# Compensation and the minimum regrowth velocity

An amorphous germanium layer containing gallium and arsenic regrows on its crystalline substrate at 340 °C. Substitutional gallium is an acceptor of concentration $N_A$, and substitutional arsenic is a donor of concentration $N_D$. The interface advances at speed $v$ through rearrangements at interface defects, which occur in the charge states $-1$, $0$ and $+1$ in units of the elementary charge.

## Conventions and result

The electron and hole concentrations $n$ and $p$ refer to the crystal next to the interface. The intrinsic concentration $n_i$ is taken at the regrowth temperature, and

$$x=\frac{n}{n_i},\qquad np=n_i^2,\qquad \frac{p}{n_i}=\frac1x .$$

The speed at $x=1$ is $v_i$. In that intrinsic state the negative defects contribute $a$ times as much to the speed as the neutral ones, and the positive defects contribute $b$ times as much. Both weights are positive. The result to be derived is

$$\frac{v}{v_i}=\frac{1+ax+b/x}{1+a+b},\qquad
\left(\frac{v}{v_i}\right)_{\min}=\frac{1+2\sqrt{ab}}{1+a+b}\quad\text{at}\quad x_*=\sqrt{\frac ba}.$$

The variable $x$ is set by the net doping. With all dopants ionised, neutrality of the crystal reads $n-p=N_D-N_A$, or

$$x-\frac1x=2s,\qquad s=\frac{N_D-N_A}{2n_i}.$$

Multiplication by $x$ gives $x^2-2sx-1=0$. The product of its roots is $-1$, so one root is positive:

$$x=s+\sqrt{1+s^2}.$$

Since $x-1/x$ rises steadily from $-\infty$ to $+\infty$ as $x$ runs from $0$ to $\infty$, each positive $x$ corresponds to one net doping. A minimum over $x$ is therefore a minimum over net doping.

## First derivation: defect kinetics and a completed square

Let $D_0$, $D_-$ and $D_+$ be the numbers of defects per interface area. Neutral defects form at a rate $G$ per area and disappear at a rate $RD_0$. A neutral defect captures an electron with coefficient $c_-$, and the negative defect releases it at rate $e_-$. A neutral defect captures a hole with coefficient $c_+$, and the positive defect releases it at rate $e_+$. The balances are

$$\begin{aligned}
\dot D_0&=G-RD_0-c_-nD_0+e_-D_--c_+pD_0+e_+D_+,\\
\dot D_-&=c_-nD_0-e_-D_-,\\
\dot D_+&=c_+pD_0-e_+D_+ .
\end{aligned}$$

In the steady state the last two lines give

$$\frac{D_-}{D_0}=\frac{c_-}{e_-}\,n,\qquad \frac{D_+}{D_0}=\frac{c_+}{e_+}\,p .$$

The sum of all three lines gives $G=RD_0$. Hence $D_0=G/R$ does not depend on the doping, provided that $G$ and $R$ do not.

Each defect of charge state $q$ crystallises a volume $\Omega$ at a rate $\nu_q$. The interface speed is the volume crystallised per area and time:

$$v=\Omega\left(\nu_0D_0+\nu_-D_-+\nu_+D_+\right).$$

Insertion of the steady-state populations, with $n=n_ix$ and $p=n_i/x$, gives

$$v=\Omega\nu_0\frac GR\left(1+ax+\frac bx\right),\qquad
a=\frac{\nu_-}{\nu_0}\frac{c_-n_i}{e_-},\qquad
b=\frac{\nu_+}{\nu_0}\frac{c_+n_i}{e_+}.$$

At $x=1$ the bracket is $1+a+b$. Division by $v_i$ removes the prefactor and yields the velocity law.

For the minimum, write the terms that depend on $x$ as a square and a remainder:

$$ax+\frac bx=\left(\sqrt{ax}-\sqrt{\frac bx}\right)^2+2\sqrt{ab}.$$

The square is never negative. It vanishes when $ax=b/x$, whose positive solution is $x_*=\sqrt{b/a}$. The smallest value of the sum is thus $2\sqrt{ab}$, and the minimum velocity follows. This argument uses no derivative, and it establishes a global minimum directly.

## Second derivation: equilibrium statistics and the mean defect charge

Now treat the interface as $N_s$ independent sites per area in equilibrium with the electrons of the crystal. Measure the Fermi level $\mu$ from its intrinsic position, and let $\eta=\mu/k_BT$. A site is either free of a defect, with statistical weight 1, or holds one defect of charge $q$. Creating that defect passes $q$ electrons to the crystal, so its weight is

$$w_q=g_q\exp\left(-\frac{F_q+q\mu}{k_BT}\right),\qquad q=-1,0,+1 .$$

Here $g_q$ is the electronic degeneracy and $F_q$ is the remaining formation free energy at $\mu=0$. With $\zeta=w_-+w_0+w_+$, the fraction of sites that hold a defect is

$$\theta=\frac{\zeta}{1+\zeta}.$$

For dilute defects, $\zeta\ll1$, this becomes $\theta=\zeta$ to leading order. If all charge states crystallise material at the same rate $\nu$, then $v=\Omega\nu N_s\zeta$, and the ratio $v/v_i$ equals $\zeta(\eta)/\zeta(0)$.

The position of the minimum follows from the charge of the defects. Averages over the defects present are

$$\langle q\rangle=\frac{w_+-w_-}{\zeta},\qquad \langle q^2\rangle=\frac{w_++w_-}{\zeta}.$$

Since $dw_q/d\eta=-q\,w_q$, differentiation gives

$$\frac{d\ln v}{d\eta}=-\langle q\rangle,\qquad
\frac{d^2\ln v}{d\eta^2}=\langle q^2\rangle-\langle q\rangle^2>0 .$$

The second derivative is the variance of the defect charge. It is positive because three different charges occur with positive weights. The mean charge tends to $+1$ for $\eta\to-\infty$ and to $-1$ for $\eta\to+\infty$, so it passes through zero once. **The regrowth velocity is smallest where the mean charge of the interface defects is zero.**

At that point $w_-=w_+$. Let $a=w_-/w_0$ and $b=w_+/w_0$ at $\eta=0$. At any other Fermi level

$$\frac{w_-}{w_0}=a\,e^{\eta},\qquad \frac{w_+}{w_0}=b\,e^{-\eta},$$

while $w_0$ does not change. The product of the two ratios is $ab$ at every $\eta$. When they are equal, each must be $\sqrt{ab}$, and therefore

$$e^{\eta_*}=\sqrt{\frac ba},\qquad
\left(\frac v{v_i}\right)_{\min}=\frac{w_0(1+2\sqrt{ab})}{w_0(1+a+b)} .$$

For a nondegenerate crystal, $n=n_ie^\eta$, hence $x=e^\eta$. This turns $\eta_*$ into $x_*=\sqrt{b/a}$. Integration of the mean charge from the intrinsic state gives the whole velocity law:

$$\ln\frac{v}{v_i}=-\int_0^{\eta}\langle q\rangle\,d\eta'
=\ln\frac{1+a e^{\eta}+b e^{-\eta}}{1+a+b}.$$

The statistical route also ties the minimum to the defect levels. Define $\varepsilon_-=F_--F_0$ and $\varepsilon_+=F_0-F_+$, both measured from the intrinsic Fermi level. Then

$$a=\frac{g_-}{g_0}e^{-\varepsilon_-/k_BT},\qquad b=\frac{g_+}{g_0}e^{\varepsilon_+/k_BT},$$

$$\mu_*=\frac{k_BT}{2}\ln\frac ba=\frac{\varepsilon_++\varepsilon_-}{2}+\frac{k_BT}{2}\ln\frac{g_+}{g_-}.$$

For $g_+=g_-$, the velocity is smallest when the Fermi level lies midway between the two defect levels.

## What each route assumes

Both routes share these premises:

- The carriers are nondegenerate, and $n_i$ is the same in all samples compared.
- The dopants are substitutional and fully ionised, and they affect the speed through $x$ alone.
- The bands are flat up to the interface, and the defect charge does not enter the neutrality condition of the crystal.
- Temperature and the state of the amorphous phase are the same in all samples.

The kinetic route assumes a steady state. Charged defects form and disappear through the neutral state, electrons are exchanged by the negative state, and holes by the positive state. The coefficients $G$, $R$, $c_\pm$, $e_\pm$ and $\nu_q$ are independent of doping. The rates $\nu_q$ may differ from one another, because their ratios are contained in $a$ and $b$.

The statistical route assumes equilibrium of the defects with the crystal's electrons, independent sites and dilute defects. It needs no capture or emission mechanism. It does need a common rate $\nu$, since otherwise $v$ is not proportional to $\zeta$. With unequal rates, the kinetic result places the minimum at $\nu_-D_-=\nu_+D_+$, which differs from zero mean charge when $\nu_-\ne\nu_+$.

## Compensation is a different condition

Equal gallium and arsenic concentrations give $s=0$, $x=1$ and $v=v_i$. The reduction available beyond this point is

$$1-\left(\frac v{v_i}\right)_{\min}=\frac{(\sqrt a-\sqrt b)^2}{1+a+b}.$$

It vanishes for $a=b$. For unequal weights, the minimum requires the net doping

$$(N_D-N_A)_*=n_i\left(x_*-\frac1{x_*}\right)=n_i\,\frac{b-a}{\sqrt{ab}} .$$

If positive defects have the larger weight, the slowest sample has excess arsenic. If negative defects have the larger weight, it has excess gallium.

The range of reduced velocity follows from

$$ax+\frac bx-a-b=\frac{(x-1)(ax-b)}{x}.$$

For $b>a$ this is negative when $1<x<b/a$. The velocity is then below $v_i$ for

$$0<N_D-N_A<n_i\left(\frac ba-\frac ab\right).$$

Substitution of $1/x=\sqrt{1+s^2}-s$ also gives the velocity directly in terms of doping:

$$\frac v{v_i}=\frac{1+(a+b)\sqrt{1+s^2}-(b-a)s}{1+a+b}.$$

## A co-doped layer

Consider a model germanium layer at 340 °C, or 613.15 K. The assumed intrinsic concentration is 2 × 10¹⁷ cm$^{-3}$, and the assumed weights are $a=$ 0.2 and $b=$ 1.8. The assumed intrinsic speed is 0.05 nm/s. The gallium concentration is 10¹⁸ cm$^{-3}$, the layer is 60 nm thick, and both dopants are uniformly distributed.

The minimum lies at $x_*=$ 3, where $v/v_i=$ 0.733. The Fermi level is then 58.0 meV above its intrinsic position. The required excess of arsenic over gallium is 5.33 × 10¹⁷ cm$^{-3}$. The regrowth time is the layer thickness divided by $v$.

| Arsenic (cm$^{-3}$) | $x$ | $v/v_i$ | Regrowth time (s) |
|---|---|---|---|
| 0 | 0.193 | 3.46 | 347 |
| 10¹⁸ | 1 | 1 | 1200 |
| 1.53 × 10¹⁸ | 3 | 0.733 | 1640 |
| 3 × 10¹⁸ | 10.1 | 1.07 | 1130 |

Adding arsenic first slows regrowth by removing positive defects. Beyond the minimum, the growing number of negative defects outweighs the loss of positive ones. The speed returns to $v_i$ at an arsenic concentration of 2.78 × 10¹⁸ cm$^{-3}$, so the last sample regrows faster than the compensated one.

The contributions of the positive and negative defects cross at the arsenic concentration where the total speed is smallest, to the right of equal doping. The curves show $v/v_i$ and these two contributions to it for a fixed gallium concentration of 10¹⁸ cm$^{-3}$, with $n_i=$ 2 × 10¹⁷ cm$^{-3}$, $a=$ 0.2 and $b=$ 1.8. The neutral defects supply the rest of the total, which is the same at every arsenic concentration.

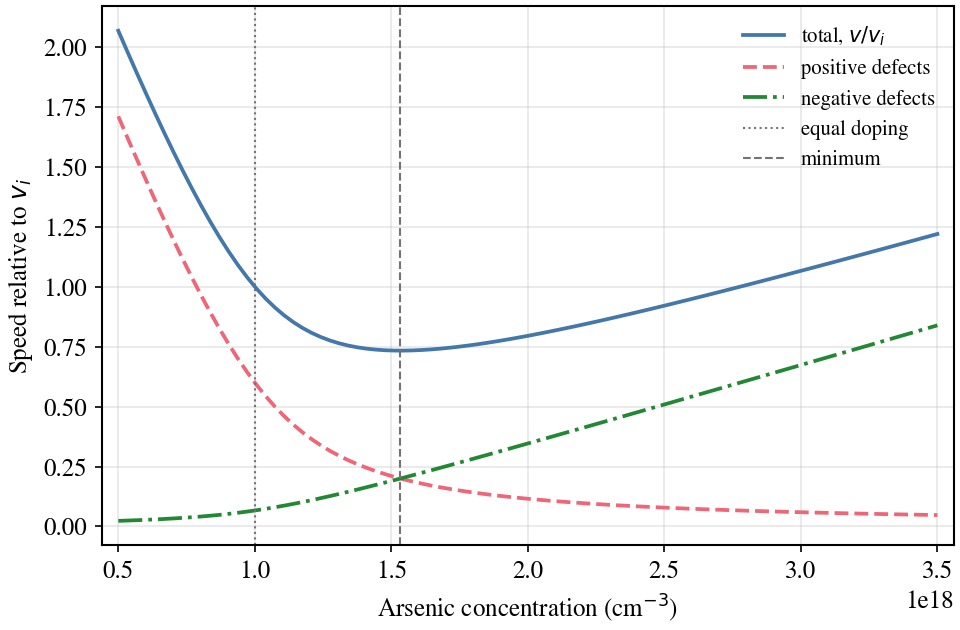

The nondegenerate premise can be compared with assumed effective densities of states of 3 × 10¹⁹ cm$^{-3}$ for the conduction band and 2 × 10¹⁹ cm$^{-3}$ for the valence band. The largest electron concentration in the table is 0.0673 of the former, and the largest hole concentration is 0.0519 of the latter. Both fractions are below one tenth.

## Problems

**1. Tolerance of the arsenic dose.** For the model layer above, find the arsenic concentrations between which $v/v_i$ stays below 0.8.

*Solution.* With $x=x_*e^{u}$, the velocity law becomes

$$\frac v{v_i}=\frac{1+2\sqrt{ab}\cosh u}{1+a+b}.$$

Setting the ratio equal to the limit $r$ gives

$$\cosh u=\frac{r(1+a+b)-1}{2\sqrt{ab}} .$$

The two solutions $\pm u$ have $u=$ 0.570, which gives $x=$ 1.70 and $x=$ 5.30. Neutrality, $N_D=N_A+n_i(x-1/x)$, converts them to arsenic concentrations of 1.22 × 10¹⁸ cm$^{-3}$ and 2.02 × 10¹⁸ cm$^{-3}$.

**2. Weights from velocities.** In another model layer, samples with $x=$ 0.5 and $x=$ 8 regrow equally fast. The minimum of $v/v_i$ over net doping is 0.9. Find $a$ and $b$.

*Solution.* The form in $\cosh u$ shows that two different samples of equal speed have opposite values of $u$. Their values of $x$ therefore multiply to $x_*^2=b/a$, which gives $x_*=$ 2. Insert $b=ax_*^2$ into the minimum velocity $r_m$:

$$1+2ax_*=r_m\left(1+a+ax_*^2\right),\qquad
a=\frac{1-r_m}{r_m(1+x_*^2)-2x_*}.$$

The weights are $a=$ 0.200 and $b=$ 0.800.

**3. One charged state.** Let $a=0$ and $b>0$. Determine whether a minimum exists.

*Solution.* The velocity law reduces to

$$\frac v{v_i}=\frac{1+b/x}{1+b},$$

which falls throughout $x>0$. It approaches $1/(1+b)$ as $x\to\infty$ but does not reach it at finite $x$. Within the nondegenerate model there is a lower bound and no minimum. A finite optimum of the net doping requires both charged states.